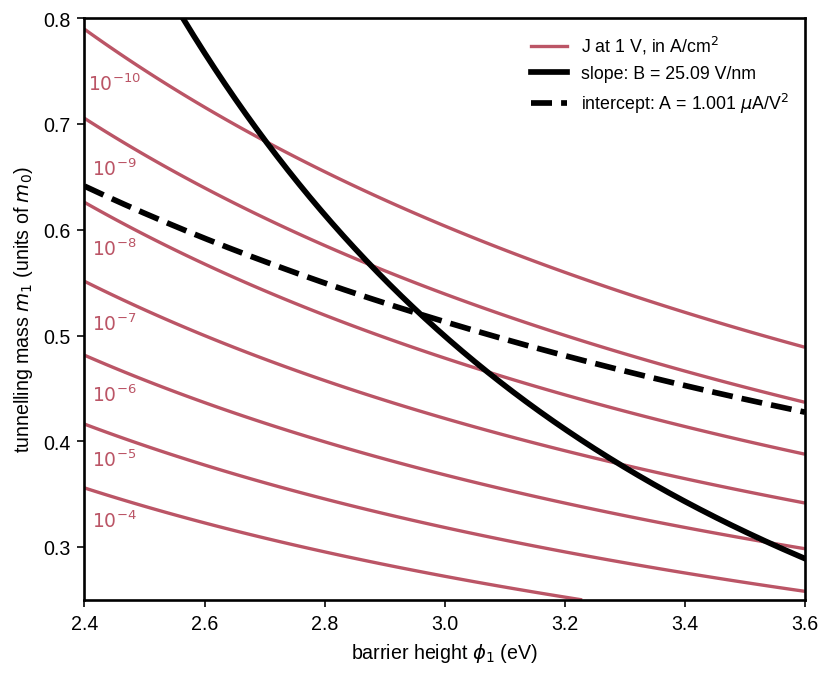

The map describes electron tunnelling through a 3.3 nm dielectric film with parameters close to those of silicon dioxide. Each point is a pair of values: the barrier height $\phi_1$ above the emitter Fermi level, and the tunnelling mass $m_1$. The salmon contours give the current density $J$ at 1 V and 300 K, from a WKB transmission integrated over the emitter's electrons.

The black curves come from the opposite end of the voltage range. At high field $F$, the current follows the Fowler–Nordheim law $J = A F^2 e^{-B/F}$. A plot of $\ln(J/F^2)$ against $1/F$ then has slope $-B$ and intercept $\ln A$. Each black curve collects all pairs $(\phi_1, m_1)$ that reproduce one of these two constants. The model uses the same mass in both regimes and leaves out image-force lowering of the barrier.

**Question.** A group trusts its Fowler–Nordheim slope, but sets the intercept aside because the emitting area is uncertain. It takes $\phi_1$ from a separate experiment and chooses $m_1$ to match the slope. The barrier is later revised from 2.7 to 3.3 eV, and $m_1$ is readjusted so that the slope still fits. What happens to the predicted current density at 1 V?

**A.** It stays the same, because the slope already fixes the tunnelling exponent.

**B.** It falls by about a factor of two.

**C.** It rises by about three decades.

**D.** It falls by about two decades.

---

**Answer: C.**

The group's parameters must stay on the solid black curve. Find the salmon contour that this curve meets near 2.7 eV, then follow it down to 3.3 eV and compare the labels, each of which sits just below its own contour. The higher barrier comes with the larger leakage.

The reason is the shape of the barrier in each regime. At high field the electron crosses a triangle whose width is itself proportional to $\phi_1$, so

$$B = \tfrac{4}{3}\sqrt{m_1/C}\;\phi_1^{3/2}, \qquad C = \hbar^2/2m_0,$$

where $m_0$ is the free-electron mass and $m_1$ is in units of $m_0$. At 1 V the barrier is a trapezoid, and its width is the film thickness $t$, whatever its height. With a mean height of $\phi_1 - 0.5$ eV, the exponent in the transmission $e^{-S}$ is roughly

$$S \approx 2t\sqrt{m_1(\phi_1-0.5)/C}.$$

Using the slope to eliminate the mass gives

$$S \approx \tfrac{3}{2}\,B\,t\,\frac{\sqrt{\phi_1-0.5}}{\phi_1^{3/2}},$$

with $\phi_1$ in eV, $B$ in V/nm and $t$ in nm. For $B = 25.09$ V/nm, $S$ is about 41.5 at 2.7 eV and 34.7 at 3.3 eV. The difference of 6.8, divided by $\ln 10 = 2.30$, is 3.0 decades, in agreement with the contours. The reduction in mass that keeps the high-field slope fixed more than compensates for the higher barrier at 1 V.

**Why A fails.** The slope fixes the exponent for a triangular barrier, not for the trapezoid at 1 V. If one exponent determined the other, the solid curve would run along a salmon contour. Instead it cuts through several of them. A perfect fit to the high-field slope therefore leaves the low-voltage leakage undetermined by orders of magnitude.

**Why B fails.** This is the result of moving along the dashed curve, which keeps the intercept instead of the slope. Since $A \propto 1/(m_1\phi_1)$, a fixed intercept means a fixed product $m_1\phi_1$. That is nearly the combination under the square root in $S$ at 1 V, which is why the dashed curve runs almost parallel to the contours. But along it $B$ is proportional to $\phi_1$, so the revision would raise the slope constant by 22%, contrary to the group's data.

The near-parallel course also shows what the discarded intercept was worth: it constrains the 1 V leakage far more tightly than the slope does. The price is sensitivity to errors in $A$. Suppose the intercept is used after all, and $A$ comes out 10% too high through an error in the area. With $B$ unchanged, $\phi_1$ scales as $\sqrt{A}$, so the crossing of the two black curves slides about 0.14 eV to the right along the solid one. Trace that step on the map: it passes a salmon contour, and the predicted current density rises by about a factor of five. An error in a prefactor has entered an exponent.

**Why D fails.** This is the result of a horizontal move across the map, for example at $m_1 = 0.52$, with the mass held constant while the barrier grows. The current does then fall by about two decades. However, $B$ would increase by a factor of $(3.3/2.7)^{3/2} = 1.35$, and the horizontal path leaves the solid curve. The group's readjustment of $m_1$ rules out this path, and it reverses the sign of the change.

Time and hardware: the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
